# Factorised lattice permittivity and the generalised Lyddane–Sachs–Teller relation

A cubic crystal with $N$ undamped polar modes has the permittivity

$$\varepsilon(\omega)=\varepsilon_\infty\prod_{j=1}^{N}\frac{\omega_{Lj}^2-\omega^2}{\omega_{Tj}^2-\omega^2},$$

where $\omega_{Tj}$ and $\omega_{Lj}$ are its transverse and longitudinal frequencies. This guide derives the formula from the equations of motion, then draws from it the static permittivity and the strength of each mode. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

SI units are used, $\varepsilon_0$ is the vacuum permittivity, and $\varepsilon$ without a numerical index is relative. Fields vary as $e^{-i\omega t}$. The static relative permittivity is $\varepsilon_s=\varepsilon(0)$.

The premises are these.

1. The crystal is cubic, so $\varepsilon$ is a scalar. The wavelength is long against the lattice constant, so every coefficient takes its value at zero wavevector.
2. There are $N$ polar modes with mass-weighted vector coordinates $\mathbf Q_j$ per cell of volume $V$. They are the normal modes at zero macroscopic field $\mathbf E$, with distinct frequencies $0<\omega_{T1}<\dots<\omega_{TN}$.
3. The lattice is harmonic and undamped, and the strain is fixed.
4. The electrons follow the field instantaneously and contribute a constant $\varepsilon_\infty>0$.

These premises are collected in one potential per cell:

$$W=\sum_j\left(\tfrac12\omega_{Tj}^2\mathbf Q_j^2-Z_j\mathbf Q_j\cdot\mathbf E\right)-\tfrac12V\varepsilon_0(\varepsilon_\infty-1)\mathbf E^2 .$$

The real constant $Z_j\neq0$ is the dipole moment per unit of the coordinate. The force on $\mathbf Q_j$ is $-\partial W/\partial\mathbf Q_j$, and the polarisation is $\mathbf P=-V^{-1}\partial W/\partial\mathbf E$.

## 2. From motion to a sum over modes

**Predict.** The constant $Z_j$ enters the force and also the polarisation. With which power will it enter $\varepsilon$, and what does this say about the sign of each mode's contribution?

Differentiating $W$ gives

$$\ddot{\mathbf Q}_j=-\omega_{Tj}^2\mathbf Q_j+Z_j\mathbf E,\qquad
\mathbf P=\varepsilon_0(\varepsilon_\infty-1)\mathbf E+\frac1V\sum_jZ_j\mathbf Q_j .$$

For fields proportional to $e^{-i\omega t}$, two time derivatives multiply by $-\omega^2$. Away from the resonances,

$$\mathbf Q_j=\frac{Z_j}{\omega_{Tj}^2-\omega^2}\,\mathbf E .$$

Insert this into $\mathbf P$ and use $\varepsilon_0\varepsilon\mathbf E=\varepsilon_0\mathbf E+\mathbf P$:

$$\varepsilon(\omega)=\varepsilon_\infty+\sum_j\frac{\Delta\varepsilon_j\,\omega_{Tj}^2}{\omega_{Tj}^2-\omega^2},\qquad
\Delta\varepsilon_j=\frac{Z_j^2}{\varepsilon_0V\omega_{Tj}^2}>0. \tag{1}$$

The constant enters squared, so every strength $\Delta\varepsilon_j$ is positive. At $\omega=0$ each fraction reduces to $\Delta\varepsilon_j$, which gives

$$\varepsilon_s=\varepsilon_\infty+\sum_j\Delta\varepsilon_j. \tag{2}$$

Thus $\Delta\varepsilon_j$ is the contribution of mode $j$ to the static permittivity.

## 3. What the poles and zeros mean

**Predict.** A free oscillation needs no external charge. Which condition on $\varepsilon$ permits a longitudinal field to sustain itself?

**Longitudinal waves.** Take a plane wave of wavevector $\mathbf q\neq0$, with $\mathbf E$ and all $\mathbf Q_j$ parallel to $\mathbf q$. Without free charge, $\mathbf q\cdot\mathbf D=0$. Since $\mathbf D$ is itself parallel to $\mathbf q$, it vanishes:

$$\mathbf D=\varepsilon_0\varepsilon(\omega)\mathbf E=0 .$$

Away from the poles, $\mathbf E=0$ would make every $\mathbf Q_j$ vanish. A nontrivial oscillation therefore has $\mathbf E\neq0$ and

$$\varepsilon(\omega)=0 .$$

The poles need a separate check. At $\omega=\omega_{Tk}$ the equation of motion for $\mathbf Q_k$ reads $0=Z_k\mathbf E$, so $\mathbf E=0$. The other coordinates then vanish because the frequencies are distinct. What remains is $\mathbf D=Z_k\mathbf Q_k/V=0$, so $\mathbf Q_k$ vanishes too. No longitudinal oscillation lies at a pole, and the longitudinal frequencies are the zeros of $\varepsilon$.

**Transverse waves.** For $\mathbf E\perp\mathbf q$, Maxwell's equations in a nonmagnetic crystal give $q^2\mathbf E=(\omega^2/c^2)(\mathbf E+\mathbf P/\varepsilon_0)$, hence

$$\mathbf E=\frac{\omega^2}{c^2q^2-\omega^2}\,\frac{\mathbf P}{\varepsilon_0}.$$

In the electrostatic limit $cq/\omega\to\infty$ the transverse field vanishes at fixed $\mathbf P$. The equations of motion become $(\omega_{Tj}^2-\omega^2)\mathbf Q_j=0$, so the transverse frequencies in this limit are the poles $\omega_{Tj}$.

## 4. Counting and ordering the zeros

Frequencies enter through their squares, so set

$$x=\omega^2,\qquad x_j=\omega_{Tj}^2,\qquad f(x)=\varepsilon_\infty+\sum_j\frac{\Delta\varepsilon_j\,x_j}{x_j-x}.$$

**Predict.** Sketch $f$ between two neighbouring poles. Does it rise or fall, and how many times does it cross zero?

The derivative settles the direction:

$$f'(x)=\sum_j\frac{\Delta\varepsilon_j\,x_j}{(x_j-x)^2}>0 .$$

So $f$ rises on every interval free of poles. Now go through the intervals.

- **Below $x_1$.** Every denominator $x_j-x$ is positive, so $f>\varepsilon_\infty>0$. There is no zero.
- **Between $x_j$ and $x_{j+1}$.** Just above $x_j$ the denominator $x_j-x$ is small and negative, so $f\to-\infty$. Just below $x_{j+1}$ the next denominator is small and positive, so $f\to+\infty$. A continuous rising function crosses zero once.
- **Above $x_N$.** Here $f$ rises from $-\infty$ towards $\varepsilon_\infty>0$. It crosses zero once.

There are $N-1$ zeros between poles and one above the last pole. Call these $N$ real zeros $y_j=\omega_{Lj}^2$ in ascending order. Then

$$\omega_{T1}<\omega_{L1}<\omega_{T2}<\omega_{L2}<\dots<\omega_{TN}<\omega_{LN}. \tag{3}$$

Poles and zeros interlace. The step that secures this is $\Delta\varepsilon_j>0$, which fixes the direction of divergence at every pole.

## 5. From the sum to the product

**Predict.** Multiply $f(x)$ by $\prod_j(x_j-x)$. What is the degree of the resulting polynomial, and what is its leading coefficient?

Define

$$p(x)=f(x)\prod_j(x_j-x)=\varepsilon_\infty\prod_j(x_j-x)+\sum_j\Delta\varepsilon_j\,x_j\prod_{k\ne j}(x_k-x).$$

The first term has degree $N$ and leading coefficient $(-1)^N\varepsilon_\infty$. Each term of the sum has degree $N-1$ and leaves that coefficient unchanged.

Section 4 supplied $N$ distinct zeros of $f$, none of them at a pole. They are zeros of $p$. A polynomial of degree $N$ has at most $N$ zeros, so the list is complete and no complex zeros remain. The zeros and the leading coefficient determine the polynomial:

$$p(x)=\varepsilon_\infty\prod_j(y_j-x).$$

Divide by $\prod_j(x_j-x)$ and restore the frequencies:

$$\boxed{\;\varepsilon(\omega)=\varepsilon_\infty\prod_{j=1}^{N}\frac{\omega_{Lj}^2-\omega^2}{\omega_{Tj}^2-\omega^2}\;} \tag{4}$$

## 6. The static limit

**Predict.** Which single substitution turns (4) into a relation between $\varepsilon_s$ and $\varepsilon_\infty$?

Set $\omega=0$:

$$\boxed{\;\frac{\varepsilon_s}{\varepsilon_\infty}=\prod_{j=1}^{N}\frac{\omega_{Lj}^2}{\omega_{Tj}^2}\;} \tag{5}$$

This is the generalised Lyddane–Sachs–Teller relation. By (3) each factor exceeds 1, so $\varepsilon_s>\varepsilon_\infty$, in agreement with (2).

The product does not depend on which longitudinal frequency is paired with which transverse one. If $\omega_{T1}\to0$ while the other frequencies in (5) and $\varepsilon_\infty$ stay fixed, then $\varepsilon_s$ grows as $1/\omega_{T1}^2$.

## 7. The strength of each mode

Equations (1) and (4) describe the same function. Comparing them near one pole isolates one strength.

**Predict.** Multiply both forms by $x_j-x$ and let $x\to x_j$. Which terms of the sum survive?

In the sum form, $\varepsilon_\infty$ and all terms with $k\neq j$ stay finite at $x_j$, so the factor $x_j-x$ removes them. The remaining term gives $\Delta\varepsilon_j\,x_j$. In the product form the factor cancels the $j$th denominator. Therefore

$$\Delta\varepsilon_j\,x_j=\varepsilon_\infty\,\frac{\prod_k(y_k-x_j)}{\prod_{k\ne j}(x_k-x_j)},$$

or, in terms of the frequencies,

$$\boxed{\;\Delta\varepsilon_j=\frac{\varepsilon_\infty}{\omega_{Tj}^2}\,
\frac{\prod_{k}(\omega_{Lk}^2-\omega_{Tj}^2)}{\prod_{k\ne j}(\omega_{Tk}^2-\omega_{Tj}^2)}\;} \tag{6}$$

For $N=1$ the empty product in the denominator equals 1.

**Check the sign.** By (3), the numerator has $j-1$ negative factors, those with $k<j$. The denominator also has $j-1$ negative factors. The signs cancel and $\Delta\varepsilon_j>0$. Conversely, any set of positive frequencies ordered as in (3) yields positive strengths when inserted into (6).

**Predict.** Suppose you treated mode $j$ as if it were alone and wrote

$$\Delta\varepsilon_j^{\text{pair}}=\varepsilon_\infty\,\frac{\omega_{Lj}^2-\omega_{Tj}^2}{\omega_{Tj}^2}.$$

Would this be too small or too large for the lowest mode of several?

Divide (6) by the pair expression:

$$\frac{\Delta\varepsilon_j}{\Delta\varepsilon_j^{\text{pair}}}=\prod_{k\neq j}\frac{y_k-x_j}{x_k-x_j}. \tag{7}$$

For $k>j$ we have $y_k>x_k>x_j$, so the factor exceeds 1. For $k<j$ we have $x_k<y_k<x_j$, so the factor lies between 0 and 1. With $N\geq2$, the lowest mode contains factors of the first kind alone, and its pair value is too small. The highest mode contains factors of the second kind alone, and its pair value is too large.

## 8. A second route: the longitudinal matrix

The longitudinal frequencies can also be found as eigenvalues, without using the zeros of a rational function.

**Predict.** In a longitudinal oscillation $\mathbf D=0$. What field does the ionic polarisation then produce, and does it raise or lower the restoring force?

From $\mathbf D=\varepsilon_0\varepsilon_\infty\mathbf E+V^{-1}\sum_kZ_k\mathbf Q_k=0$,

$$\mathbf E=-\frac{1}{\varepsilon_0\varepsilon_\infty V}\sum_kZ_k\mathbf Q_k .$$

Insert this into the equations of motion. With $Q_j$ the component along $\mathbf q$,

$$\omega^2Q_j=\sum_kL_{jk}Q_k,\qquad L_{jk}=x_j\delta_{jk}+g_jg_k,\qquad
g_j=\frac{Z_j}{\sqrt{\varepsilon_0\varepsilon_\infty V}} .$$

By (1), $g_j^2=x_j\,\Delta\varepsilon_j/\varepsilon_\infty$. The added matrix $g_jg_k$ has the nonnegative quadratic form $(\sum_jg_jQ_j)^2$, so the field cannot lower the restoring energy.

The matrix determinant lemma states $\det(A+gg^{\mathsf T})=\det A\,(1+g^{\mathsf T}A^{-1}g)$ for invertible $A$. Take $A=\operatorname{diag}(x_j-x)$ with $x$ away from the poles:

$$\det(L-x)=\prod_j(x_j-x)\left[1+\sum_j\frac{g_j^2}{x_j-x}\right]
=\prod_j(x_j-x)\,\frac{f(x)}{\varepsilon_\infty}.$$

The left side equals $\prod_j(y_j-x)$, since the $y_j$ are the eigenvalues of $L$. This is (4) again.

The trace of $L$ gives one more relation. It equals $\sum_jy_j$ and also $\sum_j(x_j+g_j^2)$, so

$$\sum_j\omega_{Tj}^2\,\Delta\varepsilon_j=\varepsilon_\infty\sum_j\left(\omega_{Lj}^2-\omega_{Tj}^2\right). \tag{8}$$

Thus, for given $\varepsilon_\infty$ and $\omega_{Tj}$, the determinant of $L$ fixes the static permittivity, and its trace fixes the sum of the strengths weighted by $\omega_{Tj}^2$.

## 9. Where the crystal reflects

**Predict.** On which side of each pole is $\varepsilon$ negative?

Section 4 showed that $f$ starts at $-\infty$ just above $x_j$ and rises to zero at $y_j$. Hence $\varepsilon<0$ for $\omega_{Tj}<\omega<\omega_{Lj}$. There the refractive index is $n=i\kappa$ with $\kappa=\sqrt{-\varepsilon}$. For normal incidence from vacuum on a half-space,

$$|r|^2=\left|\frac{1-i\kappa}{1+i\kappa}\right|^2=\frac{1+\kappa^2}{1+\kappa^2}=1 .$$

The undamped crystal has $N$ separate bands of total reflection, each running from a transverse frequency to the next longitudinal one.

## 10. Numerical illustration: a three-mode model of KTaO₃

The high-frequency permittivity of KTaO₃ is taken as the compiled value $\varepsilon_\infty=$ 4.592 (Houtput 2024). The model assumes three polar modes, and all six mode wavenumbers $\tilde\nu=\omega/(2\pi c)$ in the table are assumed. The permittivities and strengths below are therefore results of the model.

The factor $2\pi c$ cancels in (4)–(7), so wavenumbers can replace angular frequencies there.

**Predict.** Before looking at the last two columns, decide from (7) which of them is larger in the first row and which in the third.

| Mode | assumed $\tilde\nu_T$ (cm⁻¹) | assumed $\tilde\nu_L$ (cm⁻¹) | $\Delta\varepsilon_j$ from (6) | $\Delta\varepsilon_j^{\text{pair}}$ |
|---|---|---|---|---|
| 1 | 80 | 180 | 218 | 18.7 |
| 2 | 200 | 420 | 8.76 | 15.7 |
| 3 | 550 | 830 | 2.57 | 5.87 |

The wavenumbers interlace as (3) requires, and the three strengths are positive. The lowest mode is stronger than its pair value by the factor 11.7. The highest mode is weaker than its pair value, with the ratio 0.438.

**Static permittivity from the frequencies.** The three squared ratios in (5) are 5.06, 4.41 and 2.28. Their product with $\varepsilon_\infty$ is

$$\varepsilon_s=\varepsilon_\infty\prod_{j=1}^{3}\frac{\tilde\nu_{Lj}^2}{\tilde\nu_{Tj}^2},$$

which evaluates to 233.47.

**Static permittivity from the strengths.** Equation (2) adds 4.592, 217.56, 8.76 and 2.57, and its unrounded sum is again 233.47. The lowest mode supplies the fraction 0.951 of the ionic part $\varepsilon_s-\varepsilon_\infty$. Adding the pair values to $\varepsilon_\infty$ instead would give 44.8, in conflict with (5).

The pair values give too small a static permittivity over the whole range plotted, and the ratio of the two curves grows as the lowest transverse mode softens. Here $\tilde\nu_{T1}$ is varied, while $\varepsilon_\infty=$ 4.592 and the other five wavenumbers of the table are held fixed. On the logarithmic axes the result of (5) is a straight line, the growth as $1/\omega_{T1}^2$ found in Section 6, whereas the sum of pair values flattens towards the right.

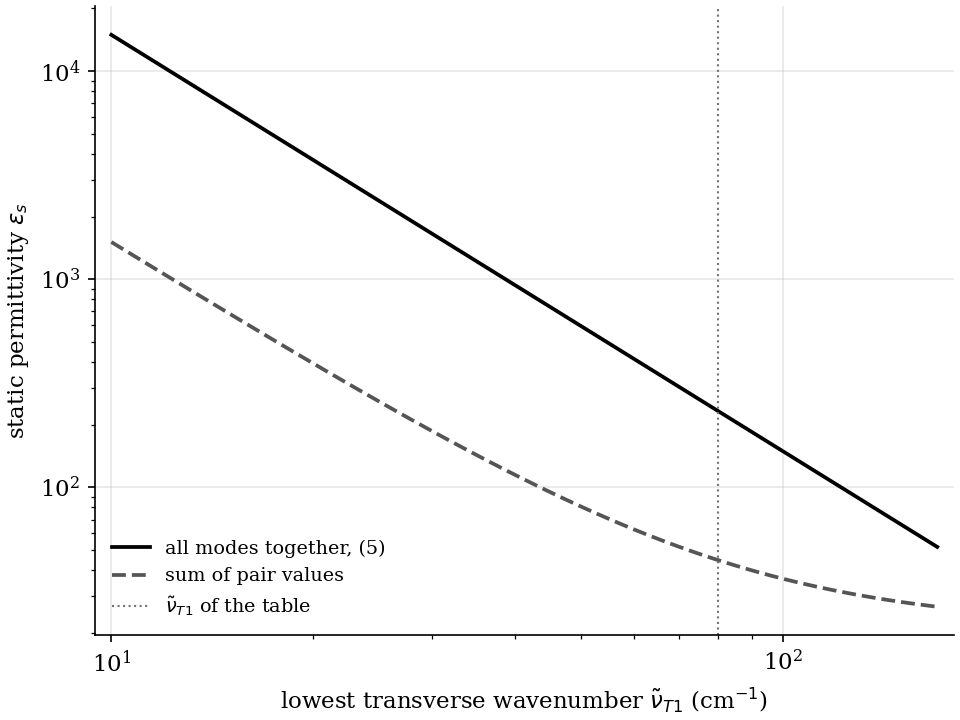

**One frequency inside a reflection band.** The wavenumber 300 cm⁻¹ lies between $\tilde\nu_{T2}$ and $\tilde\nu_{L2}$, so Section 9 predicts a negative permittivity. The product (4) gives $\varepsilon=$ −15.4, and the sum (1) gives −15.4. The corresponding $\kappa$ is 3.93, and the model half-space reflects all the power at this wavenumber.